# Steric rejection of particles by an ultrafiltration membrane

## Statement

Let $c_f$ be the number concentration of particles in the feed and $c_p$ that in the permeate. The passage is $S=c_p/c_f$ and the rejection is $R=1-S$.

**Single pore size.** For spheres of radius $a$ in cylindrical pores of radius $b$, with $\lambda=a/b$,

$$R(\lambda)=\left[1-(1-\lambda)^2\right]^2\quad(\lambda<1),\qquad R(\lambda)=1\quad(\lambda\ge 1).$$

**Several pore sizes.** If a number fraction $f_i$ of the pores has radius $b_i$, then

$$R_\text{mem}=1-\frac{\sum_i f_i\,b_i^4\,S(a/b_i)}{\sum_i f_i\,b_i^4},\qquad S(\lambda)=1-R(\lambda).$$

The premises are:

- The pores are straight and parallel, have equal length $L$ and share one pressure drop $\Delta p$. The liquid has constant viscosity $\eta$, and its flow is steady, laminar, fully developed and at rest at the wall.
- The particles are dilute hard spheres. Their centres have the uniform concentration $c_f$ over the accessible disc $r<b-a$ and are absent outside it.
- Each particle moves at the undisturbed liquid velocity at its centre. Diffusion along the pore, adsorption and pore blocking are left out.
- The permeates of all pores mix completely.

## Model membrane and its result

Ceria polishing particles are modelled as spheres of radius 9 nm, at a feed concentration of 10⁸ per cm³. The ceramic membrane is a model with two pore sizes: main pores of assumed radius $b_1$ = 10 nm, and large pores of assumed radius $b_2$ = 60 nm with an assumed number fraction $f$ = 10⁻⁴.

The rejection of this model membrane is 87.6 %. The proof for a single pore comes first, since the wrong attempt and the mended derivation both use it.

## Proof for a single pore

The axial force balance is

$$\frac1r\frac{d}{dr}\left(r\frac{du}{dr}\right)=-\frac{\Delta p}{\eta L}.$$

With $u(b)=0$ and a finite velocity on the axis, its solution and the resulting liquid flow are

$$u(r)=\frac{\Delta p}{4\eta L}\,(b^2-r^2),\qquad Q=\int_0^b u\,2\pi r\,dr=\frac{\pi\Delta p\,b^4}{8\eta L}.$$

Particles are carried only where their centres fit, so for $a<b$ the particle flow is

$$J=c_f\int_0^{b-a}u\,2\pi r\,dr
=c_f\,\frac{\pi\Delta p}{2\eta L}\left[\frac{b^2(b-a)^2}{2}-\frac{(b-a)^4}{4}\right].$$

The permeate concentration is $J/Q$. Division by $c_f$ gives

$$S(\lambda)=2(1-\lambda)^2-(1-\lambda)^4,$$

and $1-S$ is the square $[1-(1-\lambda)^2]^2$. For $a\ge b$ the accessible disc has no area, so $J=0$ and $R=1$.

## Wrong attempt: one mean pore radius

**This attempt is wrong.** It replaces the membrane by identical pores with the number-mean radius

$$\bar b=(1-f)\,b_1+f\,b_2,$$

which is 10.005 nm. It then writes

$$S_\text{mem}=S(a/\bar b).\qquad\text{(wrong)}$$

This gives a passage of 2.01 % and a rejection of 98.0 %. The predicted permeate concentration is 2.01 × 10⁶ per cm³. These three values are wrong for the model membrane.

## Symptom

Apply the attempt to a larger test sphere of radius 20 nm. This radius exceeds $\bar b$, so the attempt predicts complete rejection.

Yet the centre of the test sphere fits into a large pore anywhere within 40 nm of the axis, and the liquid velocity there is positive. The large pores therefore carry test spheres into the permeate. A prediction of zero passage contradicts the premises from which the single-pore law was derived.

## Faulty line

The faulty line is $S_\text{mem}=S(a/\bar b)$. The permeate concentration is the total particle flow divided by the total liquid flow, and neither total is fixed by the number-mean radius.

The large pores raise the mean radius by $f(b_2-b_1)$, which is 0.00500 nm. But one large pore carries $(b_2/b_1)^4$ = 1296 times as much liquid as one main pore. Its passage is also higher, by a factor of 46.4. One large pore therefore leaks 6.01 × 10⁴ times as many particles as one main pore.

## Mended derivation

Let the membrane have $N$ pores. Pores of size $i$ contribute the liquid flow $Nf_iQ_i$ and the particle flow $Nf_iQ_i\,c_f\,S(a/b_i)$. After mixing,

$$S_\text{mem}=\frac{\sum_i Nf_iQ_i\,S(a/b_i)}{\sum_i Nf_iQ_i}.$$

Since $Q_i=\pi\Delta p\,b_i^4/(8\eta L)$, the common factors cancel and the stated membrane law follows. For the two pore sizes,

$$S_\text{mem}=w_1S(a/b_1)+w_2S(a/b_2),\qquad
w_2=\frac{f\,b_2^4}{(1-f)\,b_1^4+f\,b_2^4},\qquad w_1=1-w_2.$$

| Pores | Share of liquid flow (%) | Passage in these pores (%) | Contribution to membrane passage (%) |
|---|---:|---:|---:|
| Main | 88.5 | 1.99 | 1.76 |
| Large | 11.5 | 92.3 | 10.6 |
| Membrane | 100 | 12.4 | 12.4 |

The large pores deliver 85.7 % of the particles in the permeate. Their contribution alone exceeds the whole passage predicted by the wrong attempt.

The two contributions are equal at the number fraction

$$f^*=\frac{b_1^4S(a/b_1)}{b_1^4S(a/b_1)+b_2^4S(a/b_2)},$$

which is 1.66 × 10⁻⁵ here. The large pores dominate the leakage when $f>f^*$, and the model membrane meets this condition.

The symptom is also removed. For the test sphere the main pores are closed, and the membrane passage is $w_2$ times the passage in a large pore, or 7.93 %.

## Size of the error

| Quantity for the ceria particles | Mean-pore attempt (wrong) | Mended result |
|---|---:|---:|
| Passage (%) | 2.01 | 12.4 |
| Rejection (%) | 98.0 | 87.6 |
| Permeate concentration (per cm³) | 2.01 × 10⁶ | 1.24 × 10⁷ |

The attempt overstates the rejection by 10.3 percentage points. It understates the particle concentration in the permeate by a factor of 6.15.

Another choice of mean radius does not repair the method. Inverting the single-pore law gives the radius of identical pores that would reproduce a known rejection between 0 and 1:

$$b_\text{eff}=\frac{a}{1-\sqrt{1-\sqrt{R_\text{mem}}}}.$$

This radius is unique, because $dR/d\lambda=4(1-\lambda)[1-(1-\lambda)^2]$ is positive for $0<\lambda<1$. It is 12.0 nm for the ceria particles and 25.0 nm for the test sphere. No single pore radius reproduces both rejections of this membrane, whereas the flow-weighted sum gives both from the same pore data.

The particle radius $a$ is varied in the plot of the rejection by the model membrane and by the wrong mean-pore attempt, with $b_1$ = 10 nm, $b_2$ = 60 nm and $f$ = 10⁻⁴ held fixed. The mean-pore curve reaches complete rejection already at $a=\bar b$, between the ceria particles and the test sphere. The membrane curve bends near $b_1$ and then climbs slowly, reaching complete rejection only at $a=b_2$.

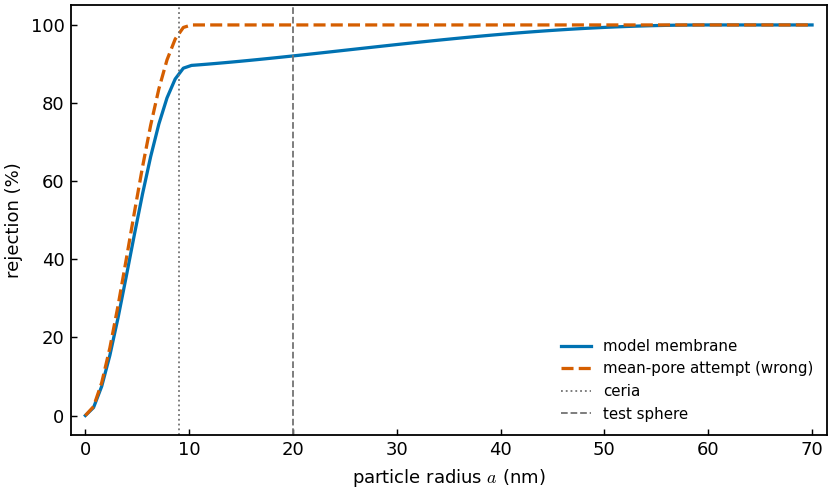

